# Nearly circular light behind a linear analyser

**Student:** I have the beam of a model ellipsometer at 532 nm. It is meant to be circular. I turned a linear analyser in front of the detector and got about half the light at each setting. So it is circular, and I am done.

**Lecturer:** Write down the readings first. The values in this table are made for the exercise and rounded as data are. Azimuths run from $x$ towards $y$, and the light travels along $z$.

| Reading | Plate ahead of analyser | Analyser azimuth | Signal (mV) |
|---|---|---|---|
| $V_{1+}$ | none | $0$ | 110.9 |
| $V_{1-}$ | none | $\pi/2$ | 89.5 |
| $V_{2+}$ | none | $\pi/4$ | 112.5 |
| $V_{2-}$ | none | $3\pi/4$ | 87.3 |
| $V_{3+}$ | quarter-wave | $\pi/4$ | 194.3 |
| $V_{3-}$ | quarter-wave | $3\pi/4$ | 5.3 |

Each reading has an independent standard error $\sigma$ = 0.3 mV, rounding included. The source is steady. The detector is linear, has its dark signal subtracted and responds equally to all polarisations. The analyser is ideal: it passes one state fully and blocks the orthogonal one. The plate is lossless, with its slow axis along $x$.

**Student:** The first four readings are what I meant. Why do we need the last two?

**Lecturer:** Derive what an analyser measures, and you will see. Take fields with time factor $e^{-i\omega t}$ and define

$$S_0=\langle|E_x|^2+|E_y|^2\rangle,\quad S_1=\langle|E_x|^2-|E_y|^2\rangle,$$
$$S_2=2\,\mathrm{Re}\langle E_x^*E_y\rangle,\quad S_3=2\,\mathrm{Im}\langle E_x^*E_y\rangle .$$

Signals are scaled so that $S_0$ is the signal with no analyser. The vector $\mathbf S=(S_1,S_2,S_3)$ has length $PS_0$, where $P$ is the degree of polarisation, and its direction is the point of the polarised part on the Poincaré sphere. The pole $C_+$ on the positive $S_3$ axis is the state $E_y=iE_x$, whose field turns from $x$ towards $y$. The opposite pole is $C_-$.

**Student:** An analyser for the normalised state $(a_x,a_y)$ passes the amplitude $a_x^*E_x+a_y^*E_y$. I square and average:

$$V=|a_x|^2\langle|E_x|^2\rangle+|a_y|^2\langle|E_y|^2\rangle+2\,\mathrm{Re}\left(a_xa_y^*\langle E_x^*E_y\rangle\right).$$

**Lecturer:** Now give the analyser its own point on the sphere,

$$\mathbf a=\left(|a_x|^2-|a_y|^2,\;2\,\mathrm{Re}\,a_x^*a_y,\;2\,\mathrm{Im}\,a_x^*a_y\right).$$

Its length is 1, because $(|a_x|^2-|a_y|^2)^2+4|a_x|^2|a_y|^2=(|a_x|^2+|a_y|^2)^2=1$. The first two terms of $V$ are $(S_0+a_1S_1)/2$. In the last, $a_xa_y^*=(a_2-ia_3)/2$ and $\langle E_x^*E_y\rangle=(S_2+iS_3)/2$, so it equals $(a_2S_2+a_3S_3)/2$. Hence

$$V=\tfrac12\left(S_0+\mathbf a\cdot\mathbf S\right)=\frac{S_0}{2}\left(1+P\cos\beta\right),$$

where $\beta$ is the angle on the sphere between the polarised part and the analyser state. For $P=1$ the fraction passed is $\cos^2(\beta/2)$.

**Student:** I know Malus's law with $\cos^2$ of the angle itself, not of half of it.

**Lecturer:** A linear analyser at azimuth $\theta$ has $(a_x,a_y)=(\cos\theta,\sin\theta)$, so $\mathbf a=(\cos2\theta,\sin2\theta,0)$. Turning it by $\theta$ moves its point by $2\theta$ along the equator. For fully polarised linear light along $x$, $\beta=2\theta$ and the fraction is $\cos^2\theta$. The half undoes the doubling.

**Student:** And a pole is a quarter turn from each point of the equator. So $\cos\beta=0$, and circular light gives one half at each azimuth. That is what I claimed.

**Lecturer:** You claimed the converse. Put $P=0$ into the rule.

**Student:** One half at each azimuth again. So a flat scan can mean circular light, unpolarised light, or a mixture of the two.

**Lecturer:** Yes. Now make that quantitative. Let $\alpha$ be the angle on the sphere from $C_+$ to the polarised part, and $\psi$ the azimuth of the major axis of its ellipse. Then

$$\mathbf S=PS_0\left(\sin\alpha\cos2\psi,\;\sin\alpha\sin2\psi,\;\cos\alpha\right),$$

and the linear analyser gives

$$\frac{V(\theta)}{S_0}=\tfrac12\left[1+P\sin\alpha\,\cos2(\theta-\psi)\right].$$

**Student:** The scan contains $P$ and $\alpha$ as the product $P\sin\alpha$. From the four plain readings, with $S_0$ taken as the mean of the two pair sums, I get $P\sin\alpha$ = 0.165.

**Lecturer:** Which lights agree with that value?

**Student:** With $P=1$, the polarised part is 9.5° from one of the poles, and I can't tell which. With $P$ = 0.165, it sits on the equator: partly polarised linear light. Any $P$ between these values fits too, with its own $\alpha$. All right, I need the plate.

## What the plate adds

**Lecturer:** With the slow axis along $x$, a quarter-wave plate delays $E_x$, which multiplies $E_y$ by $-i$ relative to $E_x$. Follow $C_+$ through it.

**Student:** $(1,i)$ becomes $(1,1)$, linear at $\pi/4$. The analyser at $\pi/4$ passes all of it, and at $3\pi/4$ it blocks it. So plate and analyser together are an analyser for $C_+$ in the fifth reading and for $C_-$ in the sixth.

**Lecturer:** Then $\mathbf a=(0,0,\pm1)$ and $V_{3\pm}=(S_0\pm S_3)/2$.

**Student:** In that case the fifth reading is enough. I put the fraction equal to $\cos^2(\alpha/2)$ and find $\alpha$ = 19.6°.

**Lecturer:** You have assumed $P=1$. Test it against the scan.

**Student:** For $P=1$, that angle predicts $P\sin\alpha$ = 0.336. The scan gave 0.165. They disagree.

**Lecturer:** The missing light in the fifth reading has two possible causes. A tilt away from the pole lowers $\cos\alpha$ and makes the linear scan swing. Depolarisation lowers $P$ and reduces the swing. The two kinds of reading together separate them.

The two curves are far apart at $P=1$, but they cross at $P$ = 0.956 and $\alpha$ = 9.9°, the one light that fits both kinds of reading. Each curve shows the $\alpha$ that one kind of reading allows for a given $P$: the scan through $P\sin\alpha$ = 0.165, and the fifth reading through $V_{3+}=S_0(1+P\cos\alpha)/2$. Here $V_{3+}$ = 194.3 mV, and $S_0$ is held at 200.1 mV, the mean of the two plain pair sums.

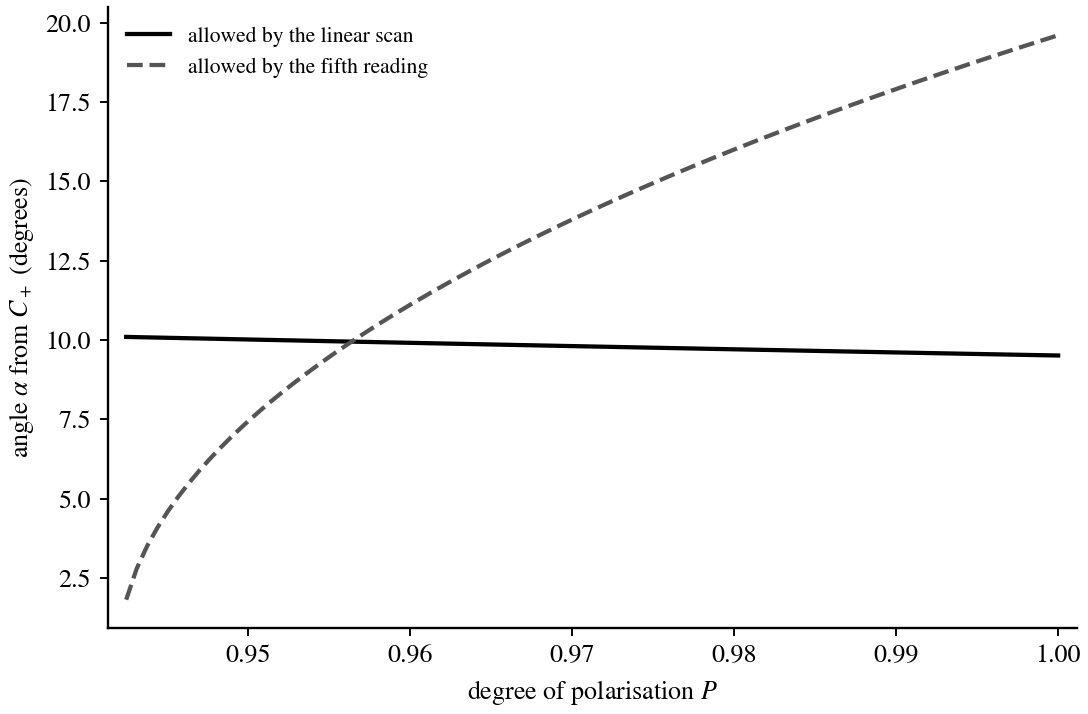

## Solving for the light

**Student:** I have six readings and four unknowns, $S_0,S_1,S_2,S_3$. Which readings do I drop?

**Lecturer:** None. The errors are equal and independent, so use least squares. For pair $k$ define the sum $T_k=V_{k+}+V_{k-}$ and the difference $D_k=V_{k+}-V_{k-}$. The model is $V_{k\pm}=(S_0\pm S_k)/2$. The two residuals of a pair add up to $T_k-S_0$ and differ by $D_k-S_k$. Since $r^2+s^2=\frac12[(r+s)^2+(r-s)^2]$, the sum of all six squared residuals is

$$Q=\tfrac12\sum_{k=1}^{3}\left[(T_k-S_0)^2+(D_k-S_k)^2\right].$$

**Student:** Then I can read off the minimum: $S_k=D_k$, and $S_0$ is the mean of the three sums. The values are

- $S_0$ = 199.93 mV
- $S_1$ = 21.4 mV
- $S_2$ = 25.2 mV
- $S_3$ = 189.0 mV

**Lecturer:** Before you use them, see whether the model survives its two spare readings.

**Student:** The sums are 200.4, 199.8 and 199.6 mV. They should be equal, and they aren't.

**Lecturer:** Each sum has the standard error $\sqrt2\,\sigma$ = 0.42 mV. At the minimum

$$\chi^2=\frac{Q}{\sigma^2}=\frac{1}{2\sigma^2}\sum_k(T_k-S_0)^2,$$

which here is 1.93. For Gaussian errors it follows the chi-square distribution with $6-4=2$ degrees of freedom, whose density is $\frac12e^{-x/2}$. The chance of a value at least this large is $e^{-\chi^2/2}$ = 0.38. The scatter of the sums gives no reason to reject the model.

**Student:** Then the light follows from the length and direction of $\mathbf S$:

$$P=\frac{\sqrt{S_1^2+S_2^2+S_3^2}}{S_0},\qquad \tan\alpha=\frac{\sqrt{S_1^2+S_2^2}}{S_3},\qquad \tan2\psi=\frac{S_2}{S_1}.$$

All three components are positive, so $\alpha$ and $2\psi$ both lie in the first quadrant. I find $P$ = 0.9597, $\alpha$ = 9.92° and $\psi$ = 24.8°.

## How the errors carry through

**Student:** $P$ is so near 1 that I would call the difference noise.

**Lecturer:** Compute the noise. What are the variances of the fitted quantities?

**Student:** A difference of two readings has variance $2\sigma^2$. $S_0$ is one third of the sum of six readings, so its variance is $6\sigma^2/9=2\sigma^2/3$.

**Lecturer:** And the covariances vanish. The differences of separate pairs share no reading. Within a pair, the covariance of sum and difference is $\sigma^2-\sigma^2=0$. So the error of $\mathbf S$ has the same standard deviation, $\sqrt2\,\sigma$, along each direction in the space of the sphere, and it is uncorrelated with the error of $S_0$.

**Student:** Does that save me the partial derivatives?

**Lecturer:** It does. Split a small error of $\mathbf S$ into three perpendicular parts.

1. The part along $\mathbf S$ changes its length. With $P=|\mathbf S|/S_0$,
$$\delta P=\frac{\delta|\mathbf S|}{S_0}-\frac{P\,\delta S_0}{S_0},\qquad u(P)=\frac{\sqrt2\,\sigma}{S_0}\sqrt{1+\frac{P^2}{3}} .$$

2. The part along the meridian through the pole changes $\alpha$ at the radius $|\mathbf S|$:
$$u(\alpha)=\frac{\sqrt2\,\sigma}{PS_0}.$$

3. The part along the circle of latitude changes $2\psi$ at the radius $PS_0\sin\alpha$:
$$u(\psi)=\frac{\sqrt2\,\sigma}{2PS_0\sin\alpha}.$$

Angles are in radians here. To first order the errors of $P$, $\alpha$ and $\psi$ are uncorrelated, since they come from perpendicular parts of an isotropic error.

**Student:** First order in what?

**Lecturer:** In the error of $\mathbf S$ divided by the smallest radius used, $PS_0\sin\alpha$. That radius is 33.1 mV, more than ten times $\sqrt2\,\sigma$.

**Student:** Then $u(P)$ = 0.0024, and the distance of $P$ from 1 is 17 standard errors. I withdraw the noise. But why is the azimuth worse than $\alpha$? Both are angles from the same data.

**Lecturer:** Compare the formulas: $u(\psi)/u(\alpha)=1/(2\sin\alpha)$. Near the pole, a small step sideways crosses many meridians. Within the range of these first-order formulas, the ratio grows as $\alpha$ gets smaller.

| Quantity | Inferred value | Standard error |
|---|---|---|
| $P$ | 0.9597 | 0.0024 |
| $\alpha$ | 9.92° | 0.13° |
| $\psi$ | 24.8° | 0.4° |

**Student:** And if the detector's gain were wrong by a constant factor?

**Lecturer:** All three quantities are ratios of signals, so the factor cancels.

## The plate under suspicion

**Student:** The errors so far are random. Suppose the plate isn't quite a quarter-wave plate.

**Lecturer:** Let its retardance be $\pi/2+\varepsilon$. It now multiplies $E_y$ by $-ie^{-i\varepsilon}$ relative to $E_x$. The state that leaves it linear at $\pi/4$ is therefore $(1,ie^{i\varepsilon})/\sqrt2$. Find its point on the sphere.

**Student:** $a_1=0$, $a_2=\mathrm{Re}(ie^{i\varepsilon})=-\sin\varepsilon$ and $a_3=\cos\varepsilon$. The analyser at $3\pi/4$ gives the opposite point. So the sum $T_3$ is still $S_0$, but the difference is

$$D_3=S_3\cos\varepsilon-S_2\sin\varepsilon .$$

**Lecturer:** Then the sums can't reveal the fault, and a good $\chi^2$ doesn't protect you from it. Solve for the component you want:

$$S_3=\frac{D_3+S_2\sin\varepsilon}{\cos\varepsilon}.$$

**Student:** For an assumed $\varepsilon$ of 1°, the corrected $P$ is larger by 0.0023, and the corrected $\alpha$ is smaller by 0.024°.

**Lecturer:** Compare these shifts with the random errors.

**Student:** The shift of $P$ is more than half of $u(P)$, so it matters. The shift of $\alpha$ is less than a quarter of $u(\alpha)$.

**Lecturer:** The geometry explains the difference. Near the pole, an error in $S_3$ points almost along $\mathbf S$. An error $\delta S_3$ has the part $\delta S_3\cos\alpha$ along $\mathbf S$, which changes the length, and a part of size $|\delta S_3|\sin\alpha$ across $\mathbf S$, which changes the direction.

## Making the light circular

**Student:** Back to the ideal plate, then. Can I repair the beam, now that I know $P$, $\alpha$ and $\psi$?

**Lecturer:** You can repair its direction on the sphere. Turn the coordinates so that the first axis lies along the major axis of the ellipse. The polarised part is then proportional to $(\cos\chi,\,i\sin\chi)$, with latitude $2\chi=\pi/2-\alpha$. Resolve it along the two diagonals $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$.

**Student:** The components are $(\cos\chi\pm i\sin\chi)/\sqrt2=e^{\pm i\chi}/\sqrt2$. They have equal amplitudes, and the phase of the first factor exceeds that of the second by $2\chi$.

**Lecturer:** For $C_+$, $\chi=\pi/4$ and that difference is $\pi/2$. The missing phase is $\pi/2-2\chi=\alpha$. A retarder with its slow axis along the first diagonal, at azimuth $\psi+\pi/4$, supplies it. Its smallest positive optical path difference $\Delta$ satisfies $2\pi\Delta/\lambda=\alpha$, so

$$\Delta=\frac{\lambda\alpha}{2\pi},\qquad u(\Delta)=\frac{\lambda\,u(\alpha)}{2\pi}.$$

**Student:** With $\lambda$ = 532 nm, that is $\Delta$ = 14.66 nm with a standard error of 0.19 nm, and the slow axis goes to 69.8°. After that, the linear scan is flat and the $C_-$ reading is zero?

**Lecturer:** Use the rule for each.

**Student:** The polarised part is at $C_+$, so $\beta=\pi/2$ for each linear analyser, and the scan is flat at one half. For $C_-$, $\beta=\pi$ and the fraction is $(1-P)/2$ = 0.020. It isn't zero.

**Lecturer:** A lossless retarder rotates $\mathbf S$ and leaves its length and $S_0$ unchanged, so $P$ stays the same. The flat scan shows that the polarised part has no linear component. The light passed by the $C_-$ analyser shows how much of the beam is unpolarised: twice that fraction, which is $1-P$.